The p1/2 to s1/2 shift ratio for a very short-range local potential

Take a local potential W(r) that acts equally on all four Dirac components and is confined to the neighbourhood of a point nucleus of charge Z. In the limit of zero range it shifts weakly bound p1/2 and s1/2 levels in a ratio that does not depend on its strength or shape, provided its leading moment ∫W r^(2γ₁) dr is not zero, where γ₁ = √(1 − (Zα)²). For levels with the same effective principal quantum number ν and the same level spacing, the ratio is

R₀ = (1 − γ₁)/(1 + γ₁).

In the same limit and under the same condition, the p3/2 shift vanishes relative to the s1/2 shift. Below we derive both statements and the correction for a finite range, and then apply them to the Uehling potential in a model of thallium.

1. Conventions and premises

We set ħ = mₑ = c = 1. Lengths are then in units of ħ/(mₑc) = 386 fm and energies in units of mₑc² = 511 keV. The fine-structure constant is α, and a = Zα. Potentials are potential energies of the electron. The energy ε excludes the rest energy, so a bound level has ε < 0 and a negative shift means stronger binding.

An orbital has the upper spinor (P/r)Ω(κ,m) and the lower spinor i(Q/r)Ω(−κ,m), where the Ω are normalised spherical spinors. The quantum number κ is −1 for s1/2, +1 for p1/2 and −2 for p3/2. In a central potential V(r) the radial Dirac equations are

dP/dr + κP/r = (2 + ε − V)Q,
dQ/dr − κQ/r = −(ε − V)P,   (1)

with ∫(P² + Q²) dr = 1. Radial integrals run from 0 to ∞ unless stated otherwise. We define γ = √(κ² − a²) and write γ₁ for its value at |κ| = 1 and γ₂ for its value at |κ| = 2.

The results hold under four premises.

P1. One electron moves in a fixed, local, energy-independent central potential V. The nucleus is a point charge with 0 < a < √3/2, so that γ > 1/2. Outside the atomic core V = −ζα/r, where ζ is the charge of the core.

P2. There is an inner zone in which the binding energy and the screening part of V are small against a/r. In this zone we replace ε − V by a/r, which is the zero-energy approximation. The zone reaches out to radii with 8ar ≫ (2l + 1)², where l is the orbital angular momentum of the level considered.

P3. From the outer part of that zone to the outer turning point, the motion is nonrelativistic and is described by the WKB approximation. The normalisation integral is evaluated with the WKB function over the classically allowed region.

P4. The perturbation is a local potential W(r) times the unit 4 × 4 matrix, and it is treated to first order with V held fixed. It has the form W(r) = f(r/b), with a range b and a shape f that obeys |f(u)| ≤ K exp(−u)/u² for some constant K. It lies within the inner zone, so its expectation value is evaluated with the inner-zone functions.

By P4 and the normalisation of the spherical spinors, the level shift is

δε = ∫ W (P² + Q²) dr.   (2)

We therefore need the form of P and Q in the inner zone, and their amplitude.

2. The zero-energy Dirac–Coulomb solutions

Put ε − V = a/r in (1), multiply by r, and write θ for the operator r d/dr:

(θ + κ)P = (2r + a)Q,
(θ − κ)Q = −aP.   (3)

The second equation gives P = (κ − θ)Q/a. Inserting this in the first gives (κ² − θ²)Q = (2ar + a²)Q, or

θ²Q = (γ² − 2ar)Q.

Now change to the variable x = √(8ar). Then θ = (x/2) d/dx and 2ar = x²/4, so

(x d/dx)²Q = (4γ² − x²)Q.

This is Bessel's equation of order 2γ. Its second solution behaves as r^(−γ) at the origin and is not square integrable for γ > 1/2, so P1 excludes it. Writing J(x) for the Bessel function of the first kind of order 2γ, we have

Q = C a J(x),
P = C [κJ(x) − (x/2) dJ/dx],   (4)

where C is a real constant that may depend on the level.

With y = 2ar = x²/4, the power series of the Bessel function is

J = Σ c_k y^(γ+k),   c_k = (−1)^k/[k! Γ(2γ + k + 1)],

summed over k = 0, 1, 2, … The operator θ multiplies the kth term by γ + k. Hence

Q = C a Σ c_k y^(γ+k),
P = C Σ (κ − γ − k) c_k y^(γ+k).   (5)

As r → 0 the terms with k = 0 dominate, and the radial density becomes

P² + Q² → C² [(κ − γ)² + a²] (2ar)^(2γ)/Γ(2γ + 1)².   (6)

Since a² = κ² − γ², the bracket simplifies:

(κ − γ)² + a² = 2κ(κ − γ).   (7)

It equals 2(1 + γ₁) for s1/2, 2(1 − γ₁) for p1/2 and 4(2 + γ₂) for p3/2.

The exponent 2γ depends on κ through κ², so s1/2 and p1/2 have the same power of r at the nucleus. They differ in which component carries the density. At the origin, Q²/P² for s1/2 is a²/(1 + γ₁)², and P²/Q² for p1/2 is (1 − γ₁)²/a². Both equal R₀, which is less than 1. The p1/2 density at the nucleus thus lies mainly in the lower component, whose angular function Ω(−1,m) is that of an s state.

3. The amplitude C

To compare two levels we need C for each. We find it by matching (4) to the WKB function in the outer part of the inner zone, where x ≫ 2l + 1 by P2.

For large x, J(x) → √(2/(πx)) cos(x − γπ − π/4). The derivative term in P then exceeds the term κJ by a factor of order x, and

P → C √(x/(2π)) sin(x − γπ − π/4).   (8)

The amplitude of Q is smaller than that of P by the factor 2a/x, in agreement with the nonrelativistic motion assumed in P3.

For orbital angular momentum l, the WKB function is

P = A q^(−1/2) sin(∫q dr + constant),   q = √(2(ε − V) − (l + 1/2)²/r²).

In the matching region 2(ε − V) = 2a/r, and the centrifugal term is smaller than this by the factor (2l + 1)²/x². To leading order in 1/x, therefore, q = √(2a/r) = 4a/x. This equals dx/dr, so the WKB phase advances as the phase in (8) does. Equating the squared amplitudes gives C²x/(2π) = A²x/(4a), that is

A² = 2aC²/π.   (9)

The quantum number κ appears in the phase of (8) but drops out of the amplitude relation (9).

Next we normalise. Replacing sin² by its mean value 1/2 gives

(A²/2) ∫dr/q = 1,

with the integral taken between the turning points. The Bohr–Sommerfeld condition for the same interval is ∫q dr = π(n + constant), where n is the principal quantum number. Differentiate it with respect to ε. The end points contribute nothing because q vanishes there, and ∂q/∂ε = 1/q, so

∫dr/q = π dn/dε.

It follows that A² = (2/π) dε/dn, and (9) gives C² = (1/a) dε/dn.

The effective principal quantum number ν is defined by ε = −ζ²α²/(2ν²). With η = dν/dn, which is 1 when the quantum defect n − ν does not depend on energy, the level spacing is dε/dn = ζ²α²η/ν³. Therefore

C² = ζ²α²η/(aν³).   (10)

Levels of one atom with equal ν and equal η have equal C², provided the inner zone reaches x ≫ 2l + 1 for each of them, as P2 requires. From here on, "equal ν" includes equal η.

4. The shift as a series in the moments of W

Define the moments

M(σ) = ∫ W(r) r^σ dr.

The substitution r = bu shows that M(σ) = b^(σ+1) ∫f(u) u^σ du. At fixed shape, each additional power of r therefore costs one power of b.

Square the series (5), insert them in (2) and integrate term by term:

δε = C² T(κ),
T(κ) = Σ c_j c_k [(κ − γ − j)(κ − γ − k) + a²] (2a)^(2γ+j+k) M(2γ + j + k),   (11)

where j and k each run over 0, 1, 2, …

Integration term by term is allowed because the series converges absolutely. The bound in P4 gives ∫|W| r^σ dr ≤ K b^(σ+1) Γ(σ − 1), which is finite for σ ≥ 2γ > 1. Apart from powers and exponentials in j and k, this bound grows as (j + k)!, which is at most 2^(j+k) j! k!. The product c_j c_k falls as 1/(j! k!)², and so it outweighs that growth.

The term with j = k = 0 is of lowest order in b. By (7) it is

T₀(κ) = 2κ(κ − γ) (2a)^(2γ) M(2γ)/Γ(2γ + 1)².   (12)

The next order comes from the two terms with j + k = 1. For them c₁/c₀ = −1/(2γ + 1), and the bracket in (11) is

(κ − γ)(κ − γ − 1) + a² = (κ − γ)(2κ − 1).

Provided that M(2γ) is not zero, we can define a mean radius r̄ = M(2γ + 1)/M(2γ), which is proportional to b. Then

T(κ) = T₀(κ) [1 − ((2κ − 1)/κ) · 2a r̄/(2γ + 1) + O(b²)].   (13)

The factor (2κ − 1)/κ is 3 for s1/2 and 1 for p1/2.

5. The contact limit

By the contact limit we mean b → 0 at fixed Z and fixed shape, with M(2γ₁) ≠ 0.

The p1/2 level. The s1/2 and p1/2 levels share γ = γ₁. In (12) they therefore share the moment, the power of 2a and the gamma function, and these cancel in the ratio. At equal ν the factor C² cancels as well. What remains is the ratio of the brackets (7):

δε(p1/2)/δε(s1/2) → (1 − γ₁)/(1 + γ₁) = R₀.   (14)

This is the stated result, and no property of W appears in it. Using (1 − γ₁)(1 + γ₁) = a² and expanding the square root gives

R₀ = a²/(1 + γ₁)² = (Zα)²/4 + (Zα)⁴/8 + …

For two levels with different ν, the amplitudes (10) no longer cancel. With the labels s and p for the two levels,

δε(p1/2)/δε(s1/2) → R₀ (η_p/η_s)(ν_s/ν_p)³.   (15)

Dividing (13) for κ = +1 by (13) for κ = −1 gives the first correction for a finite range. At equal ν,

δε(p1/2)/δε(s1/2) = R₀ [1 + 4a r̄/(2γ₁ + 1) + O(b²)],   (16)

with r̄ evaluated at γ₁. The shape of W thus first enters through r̄.

The p3/2 level. Here the exponent is γ₂, and the moments do not cancel. At equal ν, the leading term of the ratio follows from (12):

δε(p3/2)/δε(s1/2) ≈ [2(2 + γ₂)/(1 + γ₁)] [Γ(2γ₁ + 1)/Γ(2γ₂ + 1)]² (2a)^(2γ₂−2γ₁) M(2γ₂)/M(2γ₁).   (17)

The ratio of moments scales as b^(2γ₂−2γ₁), and γ₂ > γ₁. If the strength of W is adjusted to keep the s1/2 shift fixed while b → 0, the p3/2 shift goes to zero. In this sense a contact potential leaves p3/2 unshifted.

6. Consequences for fitted model potentials

In the contact limit, every s1/2 and p1/2 shift depends on W through the single number M(2γ₁). Fitting one s1/2 shift fixes that number. All p1/2 shifts then follow from (15), and all p3/2 shifts are zero. Further shape parameters add no freedom, because they act through the same moment. A contact potential fitted to an s level therefore cannot also fit p levels, unless the target shifts already obey (15) and vanish for p3/2.

The matrix structure assumed in P4 matters for this conclusion. Consider a Lorentz-scalar potential βS(r), where the Dirac matrix β is +1 on the upper spinor and −1 on the lower one. Its shift is ∫S(P² − Q²) dr, and the bracket (7) is replaced by

(κ − γ)² − a² = 2γ(γ − κ).

This is 2γ₁(1 + γ₁) for s1/2 and −2γ₁(1 − γ₁) for p1/2, so the contact ratio at equal ν becomes −R₀.

For the sum W + βS, let M_W and M_S be the two moments of order 2γ₁. At equal ν, and with a common prefactor,

δε(s1/2) ∝ (1 + γ₁)(M_W + γ₁M_S),
δε(p1/2) ∝ (1 − γ₁)(M_W − γ₁M_S).

These two combinations are linearly independent. A contact model with both matrix structures can therefore fit one s1/2 shift and one p1/2 shift together. Its p3/2 shift still vanishes, since the power of r in the p3/2 density is unchanged.

7. Illustration: Uehling shifts of Tl 6p1/2 and 7s

The Uehling potential is the lowest-order vacuum-polarisation correction to the Coulomb potential. For a point nucleus it is

U(r) = −(2α/(3π)) (a/r) ∫ w(t) exp(−2rt) dt,
w(t) = (1 + 1/(2t²)) √(t² − 1)/t²,

with t running from 1 to ∞. Since w ≤ 3/2, we have |U| ≤ (αa/(2π)) exp(−2r)/r². The bound in P4 therefore holds with f = U and b = 1.

To find the moments, do the radial integral first. It gives ∫r^(σ−1) exp(−2rt) dr = Γ(σ)/(2t)^σ. The substitution v = 1/t² turns the remaining integral into Euler beta functions B:

∫ w(t) t^(−σ) dt = (1/2)B(σ/2, 3/2) + (1/4)B(σ/2 + 1, 3/2) = 3√π (σ + 2) Γ(σ/2)/[16 Γ((σ + 5)/2)].

Collecting the factors,

M(σ) = −αa (σ + 2) Γ(σ) Γ(σ/2)/[8√π 2^σ Γ((σ + 5)/2)].   (18)

We model neutral thallium by P1 to P4 with Z = 81 and ζ = 1. We take the assumed values ν_s = 2.2 for 7s and ν_p = 1.5 for 6p1/2, and an assumed η = 1 for both. The shifts below are those of this model.

The nuclear charge gives a = 0.5911, γ₁ = 0.8066 and γ₂ = 1.911. The contact ratio is R₀ = 0.1070, while its lowest-order form (Zα)²/4 gives 0.08735.

From (18), the mean radius of the Uehling potential is r̄ = 0.456, or 176 fm. The first range correction in (16) is then 4a r̄/(2γ₁ + 1) = 0.412. To include the higher orders we evaluate the series (11), with j and k each running from 0 to 10.

The approach to the contact limit can be followed by contracting the potential to U(r/b), which multiplies each moment (18) by b^(σ+1). The ratios at equal ν, which do not depend on the assumed values of ν and η, are:

Range b | p1/2 : s1/2 from (11) | p1/2 : s1/2 from (16) | p3/2 : s1/2 from (11)
1 (Uehling) | 0.1625 | 0.1512 | 0.0120
0.1 | 0.1116 | 0.1115 | 9.58 × 10⁻⁵
0.01 | 0.1075 | 0.1075 | 6.07 × 10⁻⁷
contact limit | 0.1070 | 0.1070 | 0

As the range shrinks, the p1/2 ratio falls towards R₀ and the p3/2 ratio falls towards zero. At the actual Uehling range the p1/2 ratio is 1.52 times R₀.

The shift ratio to s1/2 at equal ν is plotted for p1/2 and p3/2 against the range b of the contracted potential U(r/b), with Z = 81 held fixed. At short range the p1/2 curves from (11) and (16) merge and level off at R₀ = 0.1070, while the p3/2 curve goes to zero. Towards the Uehling range b = 1 the higher orders matter, and the series rises above the first-order form (16).

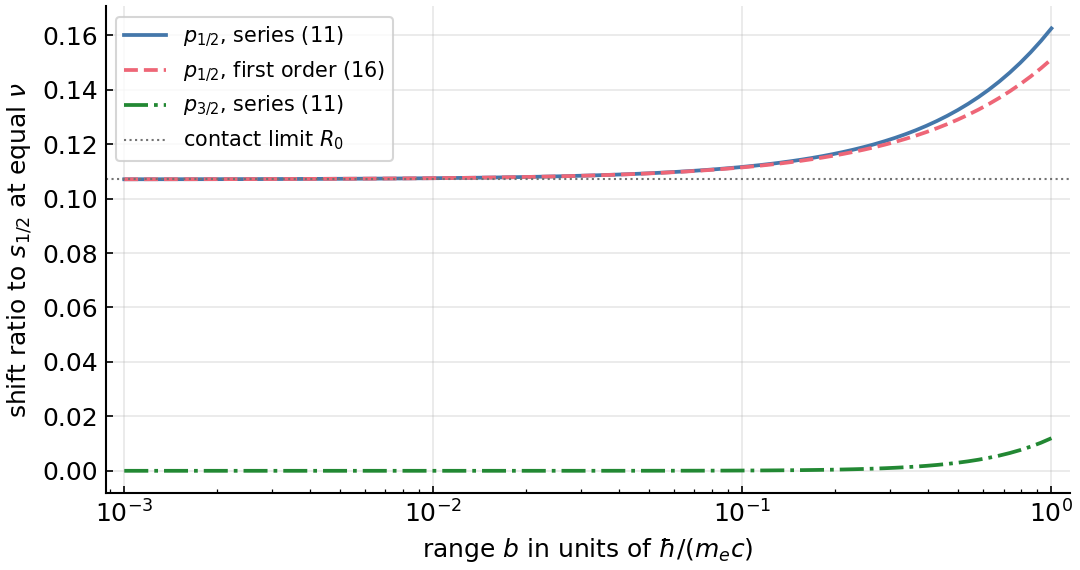

For the two model levels, the amplitudes (10) differ by the factor (ν_s/ν_p)³ = 3.15. The shifts δε = C²T are:

Quantity | Contact term (12) | Series (11)
7s shift | −1.35 meV | −0.803 meV
6p1/2 shift | −0.456 meV | −0.412 meV
6p1/2 : 7s | 0.338 | 0.513

Both levels become more strongly bound, and the ratio in the contact column is that of (15).

Finally, fit a contact potential to the 7s shift of −0.803 meV. By (15) it gives a 6p1/2 shift of −0.271 meV, whatever its shape, whereas the Uehling potential in the same model gives −0.412 meV. The s-fitted contact potential underestimates the magnitude of the 6p1/2 shift by 34 percent.